# Current pulses from electron–hole pairs in a photodiode

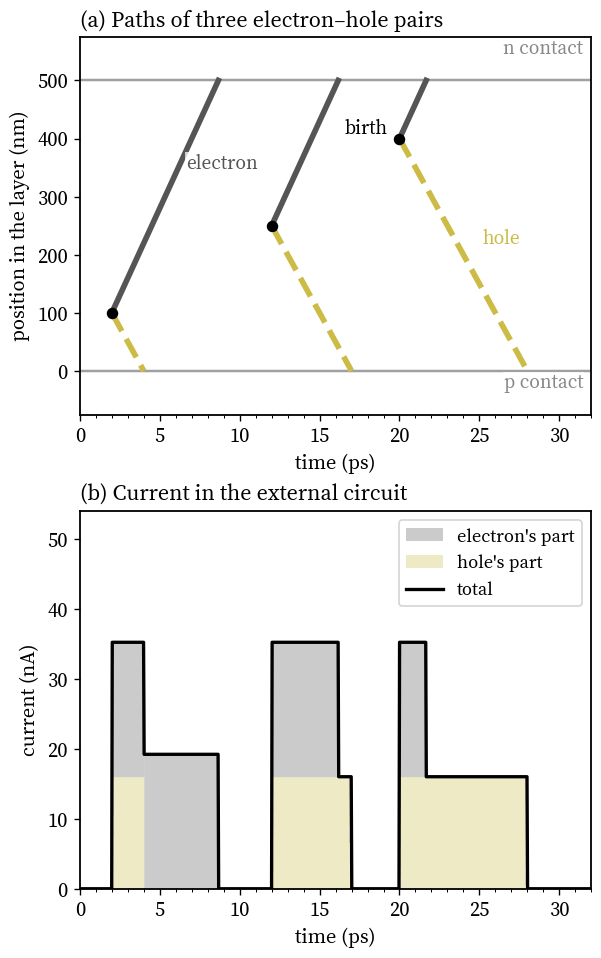

The figure models a depleted germanium layer, 500 nm thick, between two plane contacts held at a fixed voltage. Light creates an electron and a hole at the same point, and the field pulls them apart. The dimensions and speeds are rough typical values, not data for a particular device.

**Straight paths.** Each carrier is given a constant drift velocity, as in a field strong enough to saturate it. The electron lines in panel (a) are therefore parallel to one another, and so are the hole lines. The electron lines are slightly steeper.

**Current during the flight.** A charge between the contacts induces opposite charge on both, with the larger share on the nearer one. When a carrier of charge $\pm q$ moves a distance $d$ across a layer of width $W$, the shares shift by $qd/W$, and this charge must flow through the external circuit. A carrier with speed $v$ thus drives a current

$$i = \frac{qv}{W}$$

from birth until arrival. Position does not enter, so the pulses in panel (b) have flat tops. The hole has the opposite charge and moves the opposite way, so its current adds to the electron's.

**The step.** Follow the end of any line in panel (a) straight down: the current drops at that moment. The height of the remaining shelf tells you which carrier is still in flight.

**The charge per pair.** Charge is the area under a pulse. In the third pulse, the hole's block is about 16 nA high and 8 ps long, which gives 128 nA ps. The electron's block on top adds about 19 nA times a width that you can read from the time axis. Together they make about 160 nA ps, or $1.6\times10^{-19}$ C: one elementary charge. Neither carrier delivers it alone, but their two distances always add up to $W$. Every pair therefore has the same pulse area, wherever it is born, provided both carriers reach their own contacts without capture or multiplication.

**The shortest possible pulse.** The fixed area now gives something that isn't drawn. A pulse can't rise above the 35 nA that both carriers supply together, so it is shortest when it stays at that height throughout, with no shelf:

$$t_{\min} \approx \frac{160\ \text{nA ps}}{35\ \text{nA}} \approx 4.6\ \text{ps}.$$

Both carriers must then arrive together. The middle hole path covers 250 nm in 5 ps, or 50 nm/ps, so in 4.6 ps a hole travels about 230 nm. That is the birthplace, measured from the p contact. It lies a little below the middle of the layer, which gives the faster electron the longer way to go.